\section{Adatom exchange between a top plane and its side facets}

A straight mesa has a flat top of width $2a$, which occupies $-a\le x\le a$, and two identical side facets. On the right facet, $s$ is the distance from the upper edge, measured down along the facet surface. The facet ends at its foot, $s=b$. All quantities are uniform along the mesa. The index 1 denotes the top and the index 2 a facet. The model rests on these premises.
\begin{itemize}
\item Decomposition of the precursor supplies $F$ adatoms per unit time and per unit area of the actual surface, with the same $F$ on top and facets. The tilt of the facets therefore does not enter.
\item Adatoms diffuse with the same diffusivity $D$ on all planes.
\item Adatoms are lost by incorporation alone, at the rate $R_i=n_i/\tau_i$ per unit area, where $n_i$ is the adatom density and $\tau_i$ the incorporation time. The incorporation length is $L_i=\sqrt{D\tau_i}$, so that $R_i=Dn_i/L_i^2$.
\item The densities are stationary and the geometry is held fixed.
\item Adatom density and adatom flux are continuous at the upper edges. No adatoms pass the foot of a facet. A long facet means the limit $b\to\infty$ at fixed $L_2$.
\end{itemize}
The exchange current $J$ is the net number of adatoms that cross one upper edge from facet to top, per unit time and per unit length of edge. A negative $J$ means a net flow from top to facet.

\subsection*{Problem 1: Balance and mean rate}

Derive the equation for the adatom density on each plane. Show that its solution on the whole mesa is unique, and express the mean incorporation rate $\bar R_1$ of the top by $F$, $J$ and $a$.

\paragraph{Solution.}
The flux in the direction of increasing $x$ is $-D\,dn_1/dx$. In a strip of width $dx$, supply must balance incorporation and the net outflow by diffusion. The same argument holds for $s$ on the facet, so that
\begin{equation}
D\frac{d^2n_1}{dx^2}-\frac{D}{L_1^2}\,n_1+F=0,
\qquad
D\frac{d^2n_2}{ds^2}-\frac{D}{L_2^2}\,n_2+F=0 .
\label{eq:balance}
\end{equation}

Let $d$ be the difference of two solutions on the whole path from one foot over the top to the other foot, and let $\ell$ be the distance along this path. The supply cancels in the difference, which leaves $D\,d''=d/\tau$ with the local value of $\tau$. Multiplication by $d$ and integration by parts give
\begin{equation}
\int\left[D\left(\frac{dd}{d\ell}\right)^2+\frac{d^2}{\tau}\right]d\ell=0 .
\end{equation}
The boundary terms vanish at the feet because the flux is zero there, and they cancel at the upper edges because density and flux are continuous. Both terms of the integrand are non-negative, hence $d=0$ and the solution is unique. Reflection of the mesa about $x=0$ turns a solution into a solution, so the unique solution is symmetric and $n_1$ is even in $x$.

At the right edge the flow into the top is
\begin{equation}
J=D\left.\frac{dn_1}{dx}\right|_{x=a}
=D\left.\frac{dn_2}{ds}\right|_{s=0}.
\label{eq:J}
\end{equation}
By symmetry the same current enters at the left edge. Integration of the first equation in \eqref{eq:balance} over the top gives $2J+2aF-2a\bar R_1=0$, or
\begin{equation}
\bar R_1=F+\frac{J}{a}.
\label{eq:mean}
\end{equation}
The same integration over one facet gives
\begin{equation}
\int_0^b R_2\,ds=Fb-J .
\end{equation}
What the top gains through an edge, the adjoining facet loses. The remaining task is to find $J$.

\subsection*{Problem 2: The top with a prescribed edge current}

Treat $J$ as given. Find the density on the top and its value at the edge.

\paragraph{Solution.}
A constant solution of the first equation in \eqref{eq:balance} is $FL_1^2/D$. The even solution of the homogeneous equation is $\cosh(x/L_1)$, so
\begin{equation}
n_1(x)=\frac{FL_1^2}{D}+A\cosh\frac{x}{L_1}.
\end{equation}
Equation \eqref{eq:J} requires $(DA/L_1)\sinh(a/L_1)=J$. This fixes $A$ and gives
\begin{equation}
n_1(x)=\frac{FL_1^2}{D}
+\frac{JL_1}{D}\,\frac{\cosh(x/L_1)}{\sinh(a/L_1)} .
\label{eq:n1}
\end{equation}
At the edge,
\begin{equation}
n_1(a)=\frac{FL_1^2}{D}+\frac{JL_1}{D}\coth\frac{a}{L_1}.
\label{eq:edge1}
\end{equation}
The edge density is thus linear in the current. Its first term is the density of a top without exchange, and the factor of $J$ acts as the resistance of the top to an inflow.

\subsection*{Problem 3: The facet with the same edge current}

Find the density on a facet of length $b$ that delivers the current $J$ to the top. Then take the limit of a long facet.

\paragraph{Solution.}
The solution of the homogeneous equation with zero slope at $s=b$ is $\cosh[(b-s)/L_2]$. With an amplitude $B$,
\begin{equation}
n_2(s)=\frac{FL_2^2}{D}+B\cosh\frac{b-s}{L_2}.
\end{equation}
Its slope at $s=0$ is $-(B/L_2)\sinh(b/L_2)$. Equation \eqref{eq:J} then gives $B=-JL_2/[D\sinh(b/L_2)]$, and therefore
\begin{equation}
n_2(s)=\frac{FL_2^2}{D}
-\frac{JL_2}{D}\,\frac{\cosh[(b-s)/L_2]}{\sinh(b/L_2)} ,
\qquad
n_2(0)=\frac{FL_2^2}{D}-\frac{JL_2}{D}\coth\frac{b}{L_2}.
\label{eq:n2b}
\end{equation}
For $b\to\infty$ at fixed $s$, the quotient of hyperbolic functions tends to $e^{-s/L_2}$ and $\coth(b/L_2)$ tends to 1. On a long facet,
\begin{equation}
n_2(s)=\frac{FL_2^2}{D}-\frac{JL_2}{D}\,e^{-s/L_2},
\qquad
R_2(s)=F-\frac{J}{L_2}\,e^{-s/L_2}.
\label{eq:n2}
\end{equation}
The integral of $F-R_2$ from $0$ to $\infty$ is $J$, as the balance of Problem 1 demands. A share $1-e^{-s/L_2}$ of this deficit lies within the distance $s$ of the edge.

\subsection*{Problem 4: Joining the planes}

Determine $J$ from the continuity of the density. Find the mean rate of the top for facets of length $b$ and for long facets.

\paragraph{Solution.}
Flux continuity is already satisfied, since the same $J$ stands in both densities. Setting $n_1(a)=n_2(0)$ in \eqref{eq:edge1} and \eqref{eq:n2b} and multiplying by $D$ gives
\begin{equation}
FL_1^2+JL_1\coth\frac{a}{L_1}
=FL_2^2-JL_2\coth\frac{b}{L_2}.
\end{equation}
Solved for the current, this is
\begin{equation}
J=\frac{F\,(L_2^2-L_1^2)}
{L_1\coth(a/L_1)+L_2\coth(b/L_2)} .
\label{eq:Jb}
\end{equation}
The numerator comes from the difference between the densities of the isolated planes, and the denominator is the sum of the two resistances. The diffusivity has cancelled. With \eqref{eq:mean} and $b\to\infty$, the mean rate of a top between long facets is
\begin{equation}
\boxed{\;
\bar R_1=F\left[1+\frac{L_2^2-L_1^2}
{a\left(L_1\coth\dfrac{a}{L_1}+L_2\right)}\right]
\;}
\label{eq:result}
\end{equation}
The sign of $J$ is that of $L_2-L_1$: adatoms flow to the plane with the shorter incorporation length. For $L_1=L_2$ there is no exchange, and $\bar R_1=F$.

\subsection*{Problem 5: Width of the top and profile of the rate}

For long facets, find the limits of $\bar R_1$ for a narrow and for a wide top. Show that $\bar R_1$ changes monotonically between them. Then give the local rate on the top and its jump at the edge.

\paragraph{Solution.}
With $u=a/L_1$, the denominator in \eqref{eq:result} is $L_1^2\,u\coth u+L_1L_2\,u$. As $u\to0$, $u\coth u\to1$, so the denominator tends to $L_1^2$ and
\begin{equation}
\lim_{a\to0}\bar R_1=F\,\frac{L_2^2}{L_1^2}.
\label{eq:narrow}
\end{equation}
As $a\to\infty$, $\coth(a/L_1)\to1$. The current tends to $F(L_2^2-L_1^2)/(L_1+L_2)$, hence
\begin{equation}
\lim_{a\to\infty}J=F\,(L_2-L_1),
\qquad
\lim_{a\to\infty}\bar R_1=F .
\end{equation}
The excess of the mean rate thus falls as $1/a$ on a wide top, because a current of fixed size is spread over a growing width.

Between the limits, the derivative
\begin{equation}
\frac{d}{du}\,(u\coth u)=\frac{\sinh 2u-2u}{2\sinh^2u}
\end{equation}
is positive for $u>0$, since $\sinh 2u>2u$. The denominator therefore grows with $a$. For $L_2>L_1$ the mean rate falls steadily from $FL_2^2/L_1^2$ to $F$ as the top widens. For $L_2<L_1$ it rises steadily from $FL_2^2/L_1^2$ to $F$.

The local rate follows from \eqref{eq:n1} as $R_1=Dn_1/L_1^2$:
\begin{equation}
R_1(x)=F+\frac{J}{L_1}\,\frac{\cosh(x/L_1)}{\sinh(a/L_1)} .
\label{eq:R1}
\end{equation}
For $J>0$ it is lowest at the centre and highest at the edges. The density is continuous at the edge, but the incorporation times differ, so the rate jumps there by the factor
\begin{equation}
\frac{R_1(a)}{R_2(0)}=\frac{L_2^2}{L_1^2}.
\label{eq:jump}
\end{equation}
This is the same factor as in \eqref{eq:narrow}.

\subsection*{Problem 6: A silicon (100) mesa between (111) facets}

The (100) top of a silicon mesa is 200 nm wide and lies between long (111) facets. The assumed incorporation lengths are $L_1=$ 50 nm on the top and $L_2=$ 200 nm on the facets. The supply $F$ corresponds to an assumed growth velocity of 0.1 nm/s normal to a plane without exchange.
\begin{enumerate}
\item[(a)] Find the exchange current and the mean growth velocity of the top.
\item[(b)] Find the local rates at the centre of the top and on both sides of the edge.
\item[(c)] Replace the long facets by facets of an assumed length of 600 nm that end at a mask which neither supplies nor takes up adatoms.
\item[(d)] Return to long facets and interchange the two incorporation lengths.
\end{enumerate}

\paragraph{Solution.}
(a) The half-width is $a=$ 100 nm, so $a/L_1=$ 2 and $\coth(a/L_1)=$ 1.037. Equation \eqref{eq:Jb} with $b\to\infty$ gives $J/F=$ 149 nm. Each edge thus passes as many adatoms to the top as are supplied to a facet strip of this width. The mean rate from \eqref{eq:result} is
\begin{equation}
\frac{\bar R_1}{F}=1+\frac{J}{Fa}=2.489.
\end{equation}
The growth velocity normal to a plane is the incorporation rate times the volume per incorporated atom. This volume is the same for both planes, since both add to the same crystal, so velocities stand in the ratio of the rates. The mean velocity of the top is 0.249 nm/s. The net inflow from the facets makes up a fraction $1-F/\bar R_1=$ 0.598 of the atoms incorporated on the top.

(b) Equations \eqref{eq:R1} and \eqref{eq:n2} give the following local rates.
\begin{center}
\begin{tabular}{lc}
\hline
Position & Rate divided by $F$\\
\hline
Centre of the top, $x=0$ & 1.82\\
Edge, on the top, $x=a$ & 4.09\\
Edge, on the facet, $s=0$ & 0.256\\
Facet at $s=L_2$ & 0.726\\
\hline
\end{tabular}
\end{center}
The ratio of the two edge values is 16, which equals $L_2^2/L_1^2$ as \eqref{eq:jump} requires. The whole top receives more than its direct supply, and its margins grow faster than its centre.

(c) For the finite facets, $\coth(b/L_2)=$ 1.005 replaces 1 in the denominator of the current. Equation \eqref{eq:Jb} then gives $J/F=$ 148.3 nm and $\bar R_1/F=$ 2.483, against 2.489 for long facets. The mean rate is lower because $\coth(b/L_2)>1$ raises the resistance of the facet.

(d) With $L_1=$ 200 nm on the top and $L_2=$ 50 nm on the facets, the current changes sign and \eqref{eq:result} gives $\bar R_1/F=$ 0.223. The top now loses adatoms to the facets and grows at a mean velocity of 0.0223 nm/s. At equal supply and equal mesa width, the assignment of the two lengths thus decides whether the top grows faster or slower than a plane without exchange. These values are results of the model with its assumed lengths and supply.

The width $2a$ of the top is varied in the plot of $\bar R_1/F$ for long facets, with the two incorporation lengths held at 50 nm and 200 nm in either assignment. The curves lie farthest apart for a narrow top, where each approaches its own limit $L_2^2/L_1^2$. As the top widens, they close in on the rate without exchange from opposite sides.

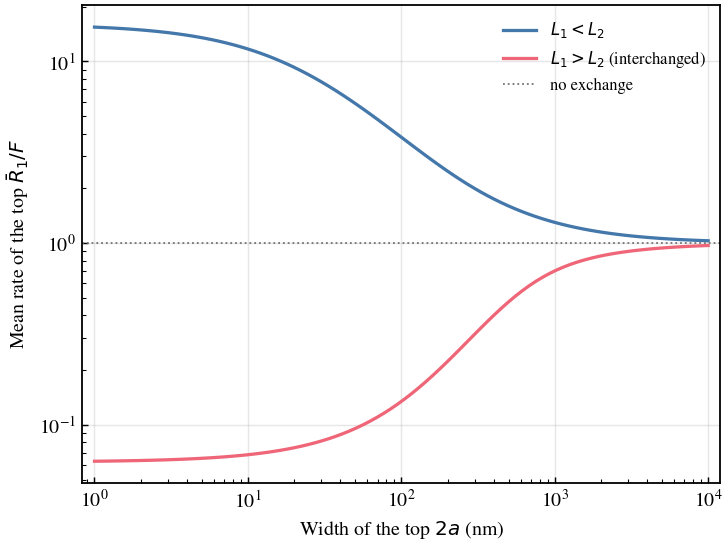

